\section*{Unequal pulses and the dose ripple of a scanning slit}

A wafer moves at constant speed $v$ through an illuminated slit while a laser fires at constant rate $f$, so the step between pulses is $d=v/f$. All lengths refer to the wafer plane. We take the pulses as instantaneous, their fluences as additive, and the scan as long enough for each point considered to cross the whole slit. Every pulse has the same profile $T(x)$ along the scan: a trapezoid equal to $1$ for $|x|\le (W-b)/2$ and falling linearly to $0$ at $|x|=(W+b)/2$. Here $W$ is the half-maximum width and $b$ the edge width, with $0<b\le W$. The assumption to be examined is that all pulses carry the same energy.

\subsection*{Where the assumption enters}

Let pulse $n$ have peak fluence $H(1+\epsilon_n)$. The dose $D(x)$, relative to its nominal value $D_0=HW/d$, is
\begin{equation}
\frac{D(x)}{D_0}=\frac{d}{W}\sum_n(1+\epsilon_n)\,T(x-nd)=1+r(x)+\eta(x),
\label{eq:dose}
\end{equation}
where $1+r$ is the sum for equal pulses and
\begin{equation}
\eta(x)=\frac{d}{W}\sum_n\epsilon_n\,T(x-nd).
\label{eq:eta}
\end{equation}
The trapezoid is the convolution of a rectangle of unit height and width $W$ with one of unit area and width $b$. With $\operatorname{sinc}u=\sin(\pi u)/(\pi u)$, its transform is
\begin{equation}
\hat T(q)=\int T(x)\,e^{-2\pi iqx}\,dx=W\operatorname{sinc}(qW)\operatorname{sinc}(qb).
\end{equation}
Equal pulses make the dose periodic with period $d$, and Poisson summation gives
\begin{equation}
r(x)=2\sum_{k=1}^{\infty}\operatorname{sinc}\frac{kW}{d}\,\operatorname{sinc}\frac{kb}{d}\,\cos\frac{2\pi kx}{d}.
\label{eq:ripple}
\end{equation}
The first harmonic has amplitude $2|\operatorname{sinc}(W/d)\operatorname{sinc}(b/d)|$, and every harmonic vanishes if $W$ or $b$ is a positive integer multiple of $d$. For any widths, $|\operatorname{sinc}u|\le 1/(\pi|u|)$ and $\sum_{k\ge1} k^{-2}=\pi^2/6$ give
\begin{equation}
|r(x)|\le r_{\mathrm b}=\frac{d^2}{3Wb}.
\label{eq:bound}
\end{equation}

The assumption enters through the periodicity, which confines the spectrum to the frequencies $k/d$, where zeros of $\hat T$ can be placed. For a modulation $\epsilon_n=a\cos 2\pi un$ with $0<u\le 1/2$, the same summation yields
\begin{equation}
\eta(x)=a\sum_{k=-\infty}^{\infty}\frac{\hat T\bigl((k+u)/d\bigr)}{W}\,\cos\frac{2\pi(k+u)x}{d}.
\end{equation}
The frequencies are now shifted by $u/d$. A width $W=Nd$ with integer $N$ puts zeros on them if $Nu$ is an integer and misses them otherwise.

\subsection*{The first correction}

Replace equal pulses by uncorrelated fluctuations, with ensemble averages $\langle\epsilon_n\rangle=0$ and $\langle\epsilon_n\epsilon_m\rangle=\sigma^2\delta_{nm}$. Equation~\eqref{eq:dose} is linear in the $\epsilon_n$, so the first-order term $\eta$ is the whole correction. Its mean is zero, and Eq.~\eqref{eq:ripple} still describes the mean dose. In its variance the cross terms drop out:
\begin{equation}
\langle\eta^2(x)\rangle=\sigma^2\frac{d^2}{W^2}\sum_n T^2(x-nd).
\label{eq:var}
\end{equation}
Averaging over one step in $x$ turns the sum into $d^{-1}\int T^2\,dx$. The flat top contributes $W-b$ to the integral and each edge $b/3$, so the root-mean-square relative dose error is
\begin{equation}
\sigma_D=\sigma\sqrt{\frac{d}{W}\left(1-\frac{b}{3W}\right)}.
\label{eq:rms}
\end{equation}
No integer condition makes this vanish: since $b\le W$, it is at least $\sigma\sqrt{2d/(3W)}$.

For $W=Nd$ and $b=Md$ with integers $N$ and $M$, the sum in Eq.~\eqref{eq:var} can be done at each point. Let $s$ be the fractional part of $[x+(W+b)/2]/d$. One edge is sampled at heights $t_j=(j+s)/M$, $j=0,\dots,M-1$, the other at $1-t_j$, and $N-M$ samples lie on the top. The heights add to $N$ for every $s$, which is the cancellation of the ripple. Their squares add to
\begin{equation}
N-M+\sum_{j=0}^{M-1}\bigl[t_j^2+(1-t_j)^2\bigr]
=N-\frac{M}{3}+\frac{2}{M}\left(s^2-s+\frac16\right).
\label{eq:squares}
\end{equation}
The last term averages to zero and has its largest magnitude, $1/(3M)$, at $s=0$.

The step-averaged covariance of two points a distance $\xi\ge0$ apart, divided by $\sigma_D^2$, is $\rho(\xi)=\int T(x)T(x+\xi)\,dx\big/\int T^2\,dx$. For $\xi\le\min(b,W-b)$, the difference $T(x+\xi)-T(x)$ consists of two separate trapezoids of heights $\pm\xi/b$, half-maximum width $b$ and edge width $\xi$. Its square integrates to $2(\xi/b)^2(b-\xi/3)$, whence
\begin{equation}
\rho(\xi)=1-\frac{\xi^2\,(b-\xi/3)}{b^2\,(W-b/3)}.
\label{eq:rho}
\end{equation}
For $\xi\ge W+b$ the points share no pulse and $\rho=0$.

\subsection*{Size in an F$_2$ scanner}

Take $f=2$~kHz, $v=200$~mm/s and $W=6$~mm, so that $d=0.10$~mm and $N=60$. As model parameters we assume an edge width $b=0.5$~mm, giving $M=5$, and a pulse-energy fluctuation $\sigma=3.0$\,\%.

Because $N$ is an integer, the equal-pulse ripple is zero. Equation~\eqref{eq:rms} gives the model a dose error
\begin{equation}
\sigma_D=0.382\,\%.
\end{equation}
The edges lower it by 1.4\,\% of the value $\sigma/\sqrt N=0.387$\,\%. By Eq.~\eqref{eq:squares}, the local variance departs from $\sigma_D^2$ by at most 0.11\,\% of that value.

The bound~\eqref{eq:bound}, which makes no use of the integer conditions, is $r_{\mathrm b}=0.111$\,\%. The random error is 3.4 times this bound, and exceeds it for any $\sigma$ above 0.87\,\%. It also has a different spatial form. A first-harmonic ripple reverses sign over half a step, whereas Eq.~\eqref{eq:rho} gives $\rho(d/2)=0.9992$; the correlation has fallen to zero at $W+b=6.5$~mm.

At fixed $W$, $b$ and $\sigma$, Eq.~\eqref{eq:rms} scales as $\sqrt{v/f}$. Halving the error at the same pulse rate therefore requires a scan speed of 50~mm/s, with $H$ reduced to a quarter to keep the nominal dose unchanged.

The square-root scaling of Eq.~\eqref{eq:rms} is plotted against scan speed together with the ripple bound~\eqref{eq:bound}, for $f=2$~kHz, $W=6$~mm, $b=0.5$~mm and $\sigma=3.0$\,\%. The bound varies as $v^2$, so slowing the scan lowers it much faster than it lowers $\sigma_D$. The two lines cross at $v=460$~mm/s, and at any lower speed the random error exceeds the equal-pulse ripple whether or not an integer condition holds.

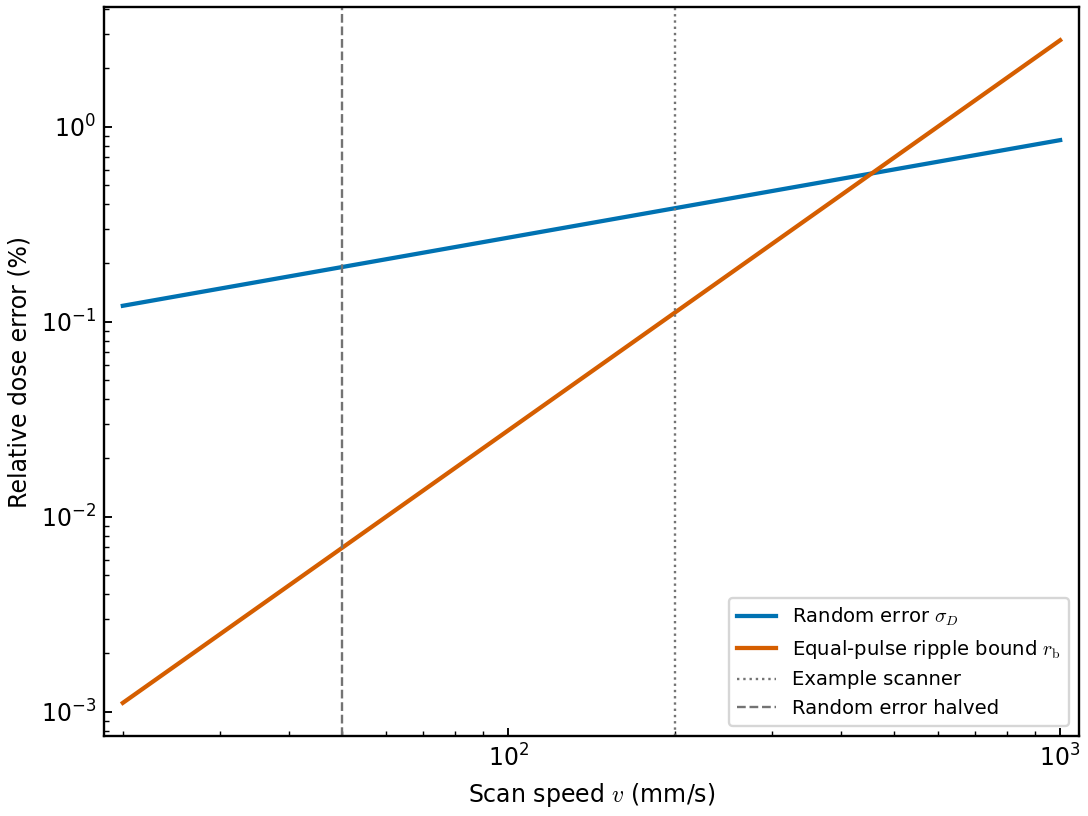

